\section*{Question}

Anderson's chemical pseudopotential is said to give localised orbitals whose secular equation is simply $\det[D(\mathbf k)-E]=0$, with no overlap matrix and no three-centre integrals, although orbitals on neighbouring atoms do overlap. The matrix $D$ is not Hermitian in general. Why are its eigenvalues true band energies, and why are they real? I would like to see each step, and then numbers for $d$ orbitals on the bcc lattice of tungsten.

\section*{Answer}

The orbitals are defined so that $H$ acting on any one of them gives a linear combination of the same orbitals. The coefficients of that combination form $D$. Comparing coefficients, without projecting on the orbitals, gives the secular equation, so no overlap matrix enters it. The eigenvalues are real because $D$ is similar to a Hermitian matrix.

\subsection*{Premises and conventions}

Take a finite crystal with periodic boundary conditions and one atom per cell. The one-electron Hamiltonian, without spin-orbit coupling, is
\begin{equation}
H=T+\sum_j V_j ,
\label{ham}
\end{equation}
where $T$ is the kinetic energy and $V_j$ is a real potential centred on site $j$. Both are Hermitian.

Each site $i$ carries five real, normalised orbitals $\varphi_{im}=|im\rangle$, where $m$ runs over $xy$, $yz$, $zx$, $x^2-y^2$ and $3z^2-r^2$ (written $z^2$ below). They transform under the cubic group of their site like these $d$ functions, and orbitals on different sites are translated copies of each other. Orbitals on one site are then mutually orthogonal by symmetry, so that
\begin{equation}
P_j=\sum_{m}|jm\rangle\langle jm|
\label{proj}
\end{equation}
is a projector. Orbitals on different sites may overlap.

I assume that such orbitals exist, are linearly independent, and solve
\begin{equation}
\Big[T+V_i+\sum_{j\neq i}(1-P_j)V_j\Big]\varphi_{im}=\varepsilon_m\varphi_{im}.
\label{anderson}
\end{equation}
This is Anderson's equation for a shell of orbitals. With one orbital per site, $P_j$ reduces to $|j\rangle\langle j|$. The equation is nonlinear, because the unknown orbitals also appear in $P_j$.

The sum over $j\neq i$ is the chemical pseudopotential. Since $1-P_j$ is a projector,
\begin{equation}
\|(1-P_j)V_j\varphi_{im}\|\le\|V_j\varphi_{im}\| .
\label{weak}
\end{equation}
Each neighbour's term therefore acts on $\varphi_{im}$ with a norm no larger than that of the bare potential. It vanishes if $V_j\varphi_{im}$ lies in the space spanned by the orbitals of site $j$.

\subsection*{Step 1: the orbitals span an invariant space}

Add and subtract the projected part of each neighbouring potential in \eqref{ham}:
\begin{equation}
H=\Big[T+V_i+\sum_{j\neq i}(1-P_j)V_j\Big]+\sum_{j\neq i}P_jV_j .
\label{split}
\end{equation}
Let this act on $\varphi_{im}$. By \eqref{anderson} the bracket gives $\varepsilon_m\varphi_{im}$, and by \eqref{proj} the rest is a sum over orbitals:
\begin{equation}
H\varphi_{im}=\varepsilon_m\varphi_{im}
+\sum_{j\neq i}\sum_{m'}\varphi_{jm'}\,\langle jm'|V_j|im\rangle .
\label{action}
\end{equation}
Write $a=(i,m)$ and $b=(j,m')$. Equation \eqref{action} then reads
\begin{equation}
H\varphi_a=\sum_b\varphi_b D_{ba},
\label{closed}
\end{equation}
with
\begin{equation}
D_{aa}=\varepsilon_m,\qquad
D_{ba}=\langle jm'|V_j|im\rangle\quad(j\neq i),
\label{delements}
\end{equation}
and $D_{ba}=0$ between different orbitals of the same site.

The first index of $D$ belongs to the site that carries the potential. An intersite element contains an orbital and a potential on site $j$ and an orbital on site $i$, and no potential of a third site. The other atoms still influence it, because they help to shape $\varphi_{im}$ through \eqref{anderson}.

\subsection*{Step 2: eigenvectors of $D$ give eigenfunctions of $H$}

Let $Dc=Ec$ with $c\neq0$, and set $\psi=\sum_a\varphi_ac_a$. From \eqref{closed},
\begin{equation}
H\psi=\sum_b\varphi_b\sum_aD_{ba}c_a=E\sum_b\varphi_bc_b=E\psi .
\label{eigen}
\end{equation}
Linear independence ensures $\psi\neq0$. Every eigenvalue of $D$ is thus an eigenvalue of the full $H$, not merely a variational estimate.

Conversely, suppose an eigenfunction of $H$ lies in the span of the orbitals. Inserting its expansion into \eqref{closed} and comparing coefficients, which linear independence permits, gives $Dc=Ec$. The orbitals therefore carry as many eigenstates of $H$ as there are orbitals. ``The $d$ bands'' below means the bands carried by this chosen set of solutions.

\subsection*{Step 3: where the overlap went}

Define $S_{ca}=\langle\varphi_c|\varphi_a\rangle$ and $H_{ca}=\langle\varphi_c|H|\varphi_a\rangle$. Projecting \eqref{closed} on $\varphi_c$ gives
\begin{equation}
H_{ca}=\sum_bS_{cb}D_{ba}.
\label{projected}
\end{equation}
In matrix form, with $\mathsf H$ for the matrix of elements $H_{ca}$,
\begin{equation}
\mathsf H=SD,\qquad D=S^{-1}\mathsf H .
\label{shd}
\end{equation}
The inverse exists because linear independence makes $S$ positive definite:
\begin{equation}
c^\dagger Sc=\Big\|\sum_a\varphi_ac_a\Big\|^2>0\qquad(c\neq0).
\label{positive}
\end{equation}
The usual secular determinant factorises,
\begin{equation}
\det(\mathsf H-ES)=\det S\,\det(D-E),
\label{factor}
\end{equation}
and $\det S\neq0$, so both conditions have the same roots. The matrix $\mathsf H$ does contain three-centre terms $\langle jm'|V_l|im\rangle$ with $l$ different from $i$ and $j$. They do not have to be evaluated, because \eqref{delements} gives $D$ directly.

\subsection*{Step 4: real roots without Hermiticity}

Since $S$ is positive definite, it has a Hermitian, invertible square root. Then
\begin{equation}
S^{1/2}DS^{-1/2}=S^{-1/2}\mathsf HS^{-1/2}.
\label{similar}
\end{equation}
The right-hand side is Hermitian. Hence $D$ has real eigenvalues and a complete set of eigenvectors.

The matrix $D$ itself need not be Hermitian. Since $\mathsf H^\dagger=\mathsf H$, equation \eqref{shd} gives
\begin{equation}
D^\dagger S=SD ,
\label{metric}
\end{equation}
or $D^\dagger=SDS^{-1}$. So $D$ is Hermitian if and only if it commutes with $S$.

The overlap does return in norms and inner products. For two eigenvectors with $E\neq E'$, the wavefunctions are orthogonal because $H$ is Hermitian, which in terms of coefficients means $c'^\dagger Sc=0$.

\subsection*{Step 5: Bloch sums}

For $N_c$ cells at positions $\mathbf R$, define
\begin{equation}
\varphi_{m\mathbf k}=N_c^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\varphi_{\mathbf Rm}.
\label{bloch}
\end{equation}
Multiply \eqref{closed} by the phase and sum over $\mathbf R$. Translation symmetry makes $D$ depend on the separation $\boldsymbol\rho$ from the site of the second index to that of the first, so
\begin{equation}
H\varphi_{m\mathbf k}=\sum_{m'}\varphi_{m'\mathbf k}D_{m'm}(\mathbf k),
\label{blochaction}
\end{equation}
\begin{equation}
D_{m'm}(\mathbf k)=\varepsilon_m\delta_{m'm}
+\sum_{\boldsymbol\rho\neq0}e^{-i\mathbf k\cdot\boldsymbol\rho}
\langle\boldsymbol\rho m'|V_{\boldsymbol\rho}|\mathbf 0m\rangle .
\label{dk}
\end{equation}
Steps 2 to 4 apply at each $\mathbf k$, with $S_{m'm}(\mathbf k)=\langle\varphi_{m'\mathbf k}|\varphi_{m\mathbf k}\rangle$ and $\mathsf H(\mathbf k)$ defined likewise. The band energies are the five real roots of
\begin{equation}
\det[D(\mathbf k)-E]=0 .
\label{secular}
\end{equation}

\subsection*{Numerical illustration: $d$ orbitals on the bcc lattice of W}

Let $a$ be the cubic lattice constant, and take the zone-boundary point $N$, $\mathbf k=(\pi/a)(1,1,0)$. The following is a model of the tungsten $d$ bands with assumed parameters. Elements of $D$ and $S$ beyond the eight nearest neighbours are set to zero.

\textbf{Symmetry.} The reflection $z\to-z$ and the exchange $x\leftrightarrow y$ leave $\mathbf k$ unchanged. The orbitals $xy$ and $z^2$ are even under both. The orbitals $yz$ and $zx$ are odd under the first, and $x^2-y^2$ is odd under the second. The pair $(xy,z^2)$ therefore forms a separate $2\times2$ block.

\textbf{Phases.} The neighbours lie at $\boldsymbol\rho=(a/2)(\sigma_x,\sigma_y,\sigma_z)$ with each $\sigma=\pm1$, which gives
\begin{equation}
e^{-i\mathbf k\cdot\boldsymbol\rho}=e^{-i\pi(\sigma_x+\sigma_y)/2}=-\sigma_x\sigma_y .
\label{phase}
\end{equation}
Reflections in $x$ and $y$ change the sign of $xy$ but not of $z^2$. Hence
\begin{equation}
D_{xy,z^2}(\boldsymbol\rho)=\sigma_x\sigma_y\tau_1,\qquad
D_{z^2,xy}(\boldsymbol\rho)=\sigma_x\sigma_y\tau_2 ,
\label{taus}
\end{equation}
while the elements diagonal in $m$ are the same for all eight neighbours. The diagonal sums cancel and the off-diagonal ones add up. With energies measured from $\varepsilon_{xy}$, and $\Delta=\varepsilon_{z^2}-\varepsilon_{xy}$,
\begin{equation}
D(N)=\begin{pmatrix}0&u\\ w&\Delta\end{pmatrix},\qquad
u=-8\tau_1,\quad w=-8\tau_2 .
\label{dn}
\end{equation}
Its roots are
\begin{equation}
E_\pm=\frac{\Delta}{2}\pm\sqrt{\frac{\Delta^2}{4}+uw}.
\label{roots}
\end{equation}

\textbf{Numbers.} The assumed parameters are $\Delta=1.5\,\mathrm{eV}$, $\tau_1=-0.30\,\mathrm{eV}$ and $\tau_2=-0.24\,\mathrm{eV}$. The two couplings differ because symmetry does not relate $\langle xy|V|z^2\rangle$ to $\langle z^2|V|xy\rangle$ when the potential sits on the site of the left-hand orbital. They give $u=2.40\,\mathrm{eV}$ and $w=1.92\,\mathrm{eV}$, so $D(N)$ is not Hermitian. Its roots are nevertheless real:
\begin{equation}
E_-=-1.52\,\mathrm{eV},\qquad E_+=3.02\,\mathrm{eV}.
\label{values}
\end{equation}

\textbf{Check with the overlap restored.} The diagonal overlap sums also cancel at $N$, so $S(N)$ has unit diagonal and one off-diagonal element $s$. Equation \eqref{shd} gives
\begin{equation}
\mathsf H(N)=\begin{pmatrix}1&s\\ s&1\end{pmatrix}
\begin{pmatrix}0&u\\ w&\Delta\end{pmatrix}
=\begin{pmatrix}sw&u+s\Delta\\ w&\Delta+su\end{pmatrix}.
\label{hn}
\end{equation}
Hermiticity of $\mathsf H$ requires $u+s\Delta=w$, so
\begin{equation}
s=\frac{w-u}{\Delta}=-0.320 .
\label{overlap}
\end{equation}
The difference between the two couplings thus fixes the overlap. Since $|s|<1$, $S(N)$ is positive definite. Solving the generalised problem $\mathsf H(N)c=ES(N)c$ reproduces the two energies in \eqref{values}.

If one keeps $\mathsf H(N)$ but drops $S(N)$, the eigenvalues become $-1.98\,\mathrm{eV}$ and $2.09\,\mathrm{eV}$ with the same energy zero. Both lie below the corresponding band energies of the model. The overlap may be left out of the secular equation when the matrix is $D$, but not when it is $\mathsf H$.

The band energies from $D(N)$ and the eigenvalues of $\mathsf H(N)$ without $S(N)$ agree only at $s=0$ when both are plotted against the overlap, with $\Delta=1.5\,\mathrm{eV}$ and $\tau_1=-0.30\,\mathrm{eV}$ held fixed and $w=u+s\Delta$. Dropping $S(N)$ puts both levels too low for negative $s$, as at the model value $s=-0.320$, and too high for positive $s$.

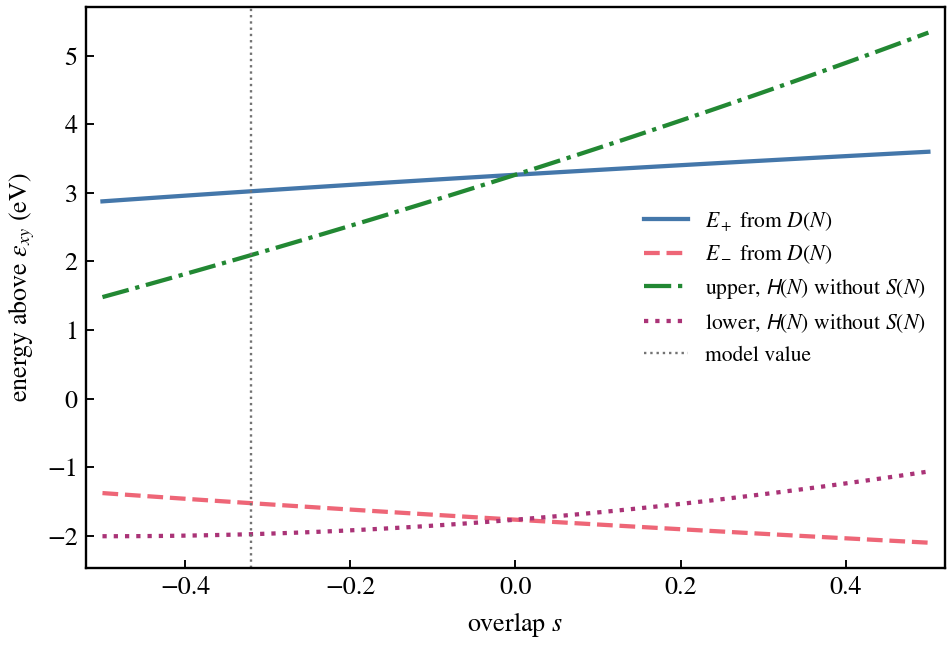

